\section*{Hydrogen suppression of indium incorporation at equilibrium}

Growing an indium gallium nitride layer from metal vapour and ammonia releases hydrogen. Hydrogen in the carrier gas therefore pushes the reaction back and holds indium in the vapour. The problems below turn this statement into a formula for the layer composition and apply it to a hydrogen carrier at atmospheric pressure.

\subsection*{Premises and notation}

A parcel of feed gas reaches equilibrium, at fixed temperature and volume, with the solid $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$ that it deposits. The gas is ideal. The solid is homogeneous and is the sole condensed phase. Indium in the gas is monatomic vapour, ammonia reacts solely by forming nitride, and nitrogen gas is inert.

Every pressure symbol in the equations stands for a pressure divided by the standard pressure $p^\circ = 1$ atm, so it is a pure number.
\begin{itemize}
\item $P_{\mathrm{In}}$ and $P_{\mathrm{Ga}}$ are the input pressures: the pressures the metals would have if all their atoms were free vapour in the parcel.
\item $p_{\mathrm{In}}$ is the indium pressure left at equilibrium.
\item $p_{\mathrm{H}}$ and $p_{\mathrm{A}}$ are the pressures of $\mathrm{H_2}$ and $\mathrm{NH_3}$. They are set equal to their feed values; Problem 6 tests this step.
\end{itemize}

\subsection*{Problem 1: Indium pressure over the alloy}

Indium enters the solid by
\begin{equation}
\mathrm{In(g)} + \mathrm{NH_3(g)} = \mathrm{InN(alloy)} + \tfrac{3}{2}\,\mathrm{H_2(g)} .
\end{equation}
The equilibrium constant $K$ refers to pure solid InN and to gases at $p^\circ$. For small $x$ the activity of InN in the alloy is $Gx$ with a constant activity coefficient $G$. Find the indium pressure over an alloy of composition $x$.

\textbf{Solution.} At equilibrium the chemical potentials balance:
\begin{equation}
\mu_{\mathrm{In}} + \mu_{\mathrm{A}} = \mu_{\mathrm{InN}} + \tfrac{3}{2}\,\mu_{\mathrm{H}} .
\end{equation}
Each gas has $\mu_i = \mu_i^\circ + RT\ln p_i$, and the dissolved nitride has $\mu_{\mathrm{InN}} = \mu_{\mathrm{InN}}^\circ + RT\ln(Gx)$. Collect the standard terms in
\begin{equation}
RT\ln K = \mu_{\mathrm{In}}^\circ + \mu_{\mathrm{A}}^\circ - \mu_{\mathrm{InN}}^\circ - \tfrac{3}{2}\,\mu_{\mathrm{H}}^\circ .
\end{equation}
The balance then becomes the law of mass action,
\begin{equation}
K = \frac{G x\, p_{\mathrm{H}}^{3/2}}{p_{\mathrm{In}}\, p_{\mathrm{A}}} ,
\end{equation}
and the indium pressure is
\begin{equation}
p_{\mathrm{In}} = \frac{G x\, p_{\mathrm{H}}^{3/2}}{K p_{\mathrm{A}}} .
\end{equation}
At fixed $x$ and $p_{\mathrm{A}}$, doubling the hydrogen pressure raises the indium pressure by a factor $2^{3/2} =$ 2.83. The exponent comes from the three hydrogen atoms that each ammonia molecule releases as $\tfrac{3}{2}\,\mathrm{H_2}$. A larger $G$ also raises $p_{\mathrm{In}}$, since it makes InN less stable in the alloy.

\subsection*{Problem 2: Counting the metal atoms}

All gallium goes into the solid. Relate $x$ to the input pressures and to the indium pressure that remains. Then simplify for small $x$.

\textbf{Solution.} At fixed temperature and volume, pressures are proportional to numbers of atoms. The indium in the solid is therefore measured by $P_{\mathrm{In}} - p_{\mathrm{In}}$ and the gallium by $P_{\mathrm{Ga}}$. Their ratio in the solid is $x/(1-x)$, so
\begin{equation}
\frac{x}{1-x} = \frac{P_{\mathrm{In}} - p_{\mathrm{In}}}{P_{\mathrm{Ga}}} .
\end{equation}
For $x \ll 1$ the left side reduces to $x$:
\begin{equation}
x = \frac{P_{\mathrm{In}} - p_{\mathrm{In}}}{P_{\mathrm{Ga}}} .
\end{equation}
If no indium stayed in the gas, the dilute composition would equal the input ratio
\begin{equation}
r = \frac{P_{\mathrm{In}}}{P_{\mathrm{Ga}}} .
\end{equation}

\subsection*{Problem 3: Composition and halving pressure}

Combine the two results. Find $x$ as a function of hydrogen pressure, and find the hydrogen pressure that halves $x$ relative to the limit $p_{\mathrm{H}} \to 0$. The ammonia pressure and both metal inputs are held fixed.

\textbf{Solution.} Insert the indium pressure of Problem 1 into the dilute balance:
\begin{equation}
x P_{\mathrm{Ga}} = P_{\mathrm{In}} - \frac{G x\, p_{\mathrm{H}}^{3/2}}{K p_{\mathrm{A}}} .
\end{equation}
Move the last term to the left and divide by $P_{\mathrm{Ga}}$. With the suppression number
\begin{equation}
h = \frac{G\, p_{\mathrm{H}}^{3/2}}{K p_{\mathrm{A}} P_{\mathrm{Ga}}}
\end{equation}
the composition is
\begin{equation}
x = \frac{r}{1+h} = \frac{P_{\mathrm{In}}/P_{\mathrm{Ga}}}{1 + G\, p_{\mathrm{H}}^{3/2}/(K p_{\mathrm{A}} P_{\mathrm{Ga}})} .
\end{equation}
The fraction of the indium input that reaches the solid is $xP_{\mathrm{Ga}}/P_{\mathrm{In}} = 1/(1+h)$. The rest, $h/(1+h)$, stays in the gas. Thus $h$ is the ratio of indium left in the gas to indium taken up.

As $p_{\mathrm{H}} \to 0$, $h$ vanishes and $x \to r$. Half of this value requires $h = 1$, which gives
\begin{equation}
p_{\mathrm{H},1/2} = \left(\frac{K p_{\mathrm{A}} P_{\mathrm{Ga}}}{G}\right)^{2/3} .
\end{equation}
The indium input has dropped out. In the dilute range, adding indium raises $x$ in proportion but leaves the halving pressure where it was.

\subsection*{Problem 4: How strongly each setting acts}

Find the relative change of $x$ per relative change of hydrogen pressure, ammonia pressure and gallium input, varying one at a time. What remains of the formula when $h \gg 1$?

\textbf{Solution.} From $\ln x = \ln r - \ln(1+h)$ and $h \propto p_{\mathrm{H}}^{3/2}$,
\begin{equation}
\frac{\partial \ln x}{\partial \ln p_{\mathrm{H}}} = -\frac{3}{2}\,\frac{h}{1+h} .
\end{equation}
The slope runs from $0$ at small $h$ to $-3/2$ at large $h$, and it equals $-3/4$ at the halving pressure. Since $h \propto 1/p_{\mathrm{A}}$,
\begin{equation}
\frac{\partial \ln x}{\partial \ln p_{\mathrm{A}}} = \frac{h}{1+h} .
\end{equation}
Gallium enters both $r$ and $h$. At fixed $P_{\mathrm{In}}$ the two contributions are $-1$ and $h/(1+h)$, so
\begin{equation}
\frac{\partial \ln x}{\partial \ln P_{\mathrm{Ga}}} = -\frac{1}{1+h} .
\end{equation}
For $h \gg 1$ the composition becomes
\begin{equation}
x \simeq \frac{r}{h} = \frac{K p_{\mathrm{A}} P_{\mathrm{In}}}{G\, p_{\mathrm{H}}^{3/2}} .
\end{equation}
Gallium has cancelled. In this limit most of the indium stays in the gas, so $p_{\mathrm{In}} \simeq P_{\mathrm{In}}$, and the solid composition follows from mass action at that pressure.

\subsection*{Problem 5: The cost of the dilute atom count}

Keep $G$ constant, but restore the factor $1-x$ in the atom balance. Find the resulting composition and the leading correction to $x = r/(1+h)$.

\textbf{Solution.} Problem 1 gives $p_{\mathrm{In}}/P_{\mathrm{Ga}} = hx$. The full balance of Problem 2 is then $x = (1-x)(r-hx)$, or
\begin{equation}
h x^2 - (1+h+r)\,x + r = 0 .
\end{equation}
For $h>0$ the left side equals $r > 0$ at $x=0$ and $-1$ at $x=1$, so one root lies between 0 and 1. It is the smaller root, written here in a form that also holds at $h=0$:
\begin{equation}
x = \frac{2r}{1+h+r+\sqrt{(1+h+r)^2-4hr}} .
\end{equation}
To expand it in small $r$, rewrite the balance as $(1+h)\,x = r - x(r-hx)$. On the right, insert the dilute value $x_0 = r/(1+h)$, for which $r-hx_0 = x_0$. This yields
\begin{equation}
x = x_0 - \frac{x_0^2}{1+h} + O(r^3)
  = \frac{r}{1+h}\left[1 - \frac{r}{(1+h)^2} + O(r^2)\right] .
\end{equation}
The dilute formula overestimates $x$ by the relative amount $r/(1+h)^2$ to leading order, and this amount shrinks as hydrogen is added. At $h=1$ the ratio of $x$ to its value at $h=0$ becomes
\begin{equation}
\frac{x(h=1)}{x(h=0)} = \frac{r/2 - r^2/8 + O(r^3)}{r - r^2 + O(r^3)}
= \frac{1}{2}\left[1 + \frac{3r}{4} + O(r^2)\right] .
\end{equation}
The halving rule therefore belongs to the leading order in $r$.

\subsection*{Problem 6: Hydrogen carrier at atmospheric pressure}

Ammonia and carrier gas together have a feed pressure of 1 atm, of which 0.3 atm is ammonia. The metal inputs are 10 Pa of gallium and 0.5 Pa of indium, added on top. A model alloy has the assumed values $K =$ 100000 and $G =$ 10. Find $x$ for a pure hydrogen carrier and for carriers in which nitrogen replaces part of the hydrogen. Locate the halving pressure and test the premise of fixed $p_{\mathrm{H}}$ and $p_{\mathrm{A}}$.

\textbf{Solution.} The input ratio is $r =$ 0.0500. A pure hydrogen carrier supplies $p_{\mathrm{H}} =$ 0.700, that is, 0.700 atm. The suppression number is $h =$ 1.98, and the dilute formula gives
\begin{center}
$x =$ 1.68 \% instead of 5 \% in the hydrogen-free limit.
\end{center}
A fraction 33.6 \% of the indium input reaches the solid.

Let $\varphi$ be the hydrogen share of the carrier, the rest being nitrogen. Since $p_{\mathrm{H}} \propto \varphi$, the suppression number scales as $\varphi^{3/2}$:

\begin{center}
\begin{tabular}{cccc}
\hline
$\varphi$ & $\mathrm{H_2}$ pressure (atm) & $h$ & $x$ (\%) \\
\hline
0 & 0 & 0 & 5 \\
1/4 & 0.175 & 0.247 & 4.01 \\
1/2 & 0.350 & 0.699 & 2.94 \\
3/4 & 0.525 & 1.28 & 2.19 \\
1 & 0.700 & 1.98 & 1.68 \\
\hline
\end{tabular}
\end{center}

The halving pressure is 0.444 atm, reached at a hydrogen share $\varphi =$ 0.635. It lies within the available range, so a pure hydrogen carrier removes more than half of the indium from this model layer.

How does the indium content fall as hydrogen replaces nitrogen in the carrier, and does the halving pressure shift with the indium input? The plot shows the dilute composition $x$ of the model alloy against hydrogen pressure for indium inputs of 0.5 Pa and 0.25 Pa, with ammonia held at 0.3 atm and gallium at 10 Pa. Both curves fall steadily, and each reaches half of its hydrogen-free value at the same marked pressure of 0.444 atm.

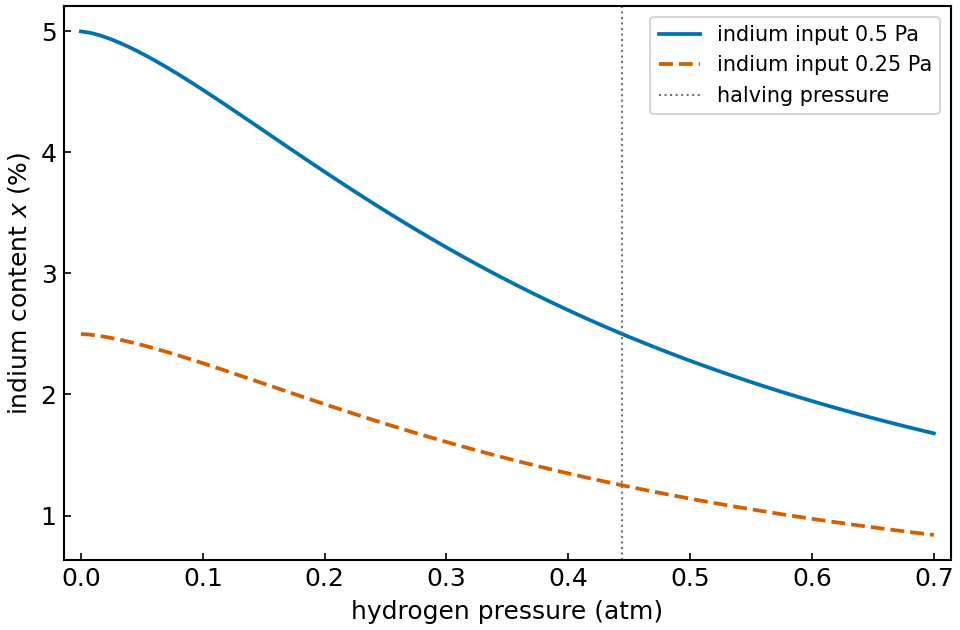

Now test the premises. With the factor $1-x$ restored, Problem 5 gives $x =$ 1.67 \% in pure hydrogen. Forming the solid also consumes one $\mathrm{NH_3}$ and releases $\tfrac{3}{2}\,\mathrm{H_2}$ per metal atom. If $u$ is the fraction of indium taken up, the equilibrium gas contains
\begin{eqnarray}
p_{\mathrm{A}}' &=& p_{\mathrm{A}} - P_{\mathrm{Ga}} - uP_{\mathrm{In}} , \\
p_{\mathrm{H}}' &=& p_{\mathrm{H}} + \tfrac{3}{2}\,(P_{\mathrm{Ga}} + uP_{\mathrm{In}}) ,
\end{eqnarray}
with $p_{\mathrm{In}} = (1-u)P_{\mathrm{In}}$ and $x = ur/(1+ur)$. Solving the mass-action law for $u$ with these pressures gives $x =$ 1.67 \%. It agrees with the preceding value to better than one part in a thousand, so the feed values of $p_{\mathrm{H}}$ and $p_{\mathrm{A}}$ suffice at that accuracy.

In the row $\varphi = 0$, the hydrogen released by growth is the sole hydrogen present. Even with all metal taken up, it gives $h$ below 1/10000, so the limit $x \to r$ represents this row.

\subsection*{Problem 7: Trading hydrogen for ammonia}

Keep the pure hydrogen carrier, the metal inputs and the combined pressure of 1 atm. Extra ammonia now displaces hydrogen. How does $x$ respond, and which ammonia pressure brings it up to $r/2$?

\textbf{Solution.} With $p_{\mathrm{H}} = 1 - p_{\mathrm{A}}$,
\begin{equation}
h = \frac{G\,(1-p_{\mathrm{A}})^{3/2}}{K p_{\mathrm{A}} P_{\mathrm{Ga}}} .
\end{equation}
Differentiating $\ln x = \ln r - \ln(1+h)$ gives
\begin{equation}
\frac{d\ln x}{d\ln p_{\mathrm{A}}} = \frac{h}{1+h}\left[1 + \frac{3}{2}\,\frac{p_{\mathrm{A}}}{1-p_{\mathrm{A}}}\right] .
\end{equation}
The first term in the bracket is the added ammonia, the second the displaced hydrogen. Both raise $x$. At the ammonia pressure of Problem 6 the bracket equals 1.64 and the whole slope is 1.09.

The condition $h=1$ reads
\begin{equation}
(1-p_{\mathrm{A}})^{3/2} = \frac{K P_{\mathrm{Ga}}}{G}\,p_{\mathrm{A}} .
\end{equation}
Between 0 and 1 the left side falls from 1 to 0 while the right side rises from 0, so there is one solution. For the model alloy it is $p_{\mathrm{A}} =$ 0.433, or 0.433 atm of ammonia with 0.567 atm of hydrogen. Raising ammonia from 0.3 atm to this value lifts the dilute composition from 1.68 \% to 2.50 \% at unchanged metal inputs.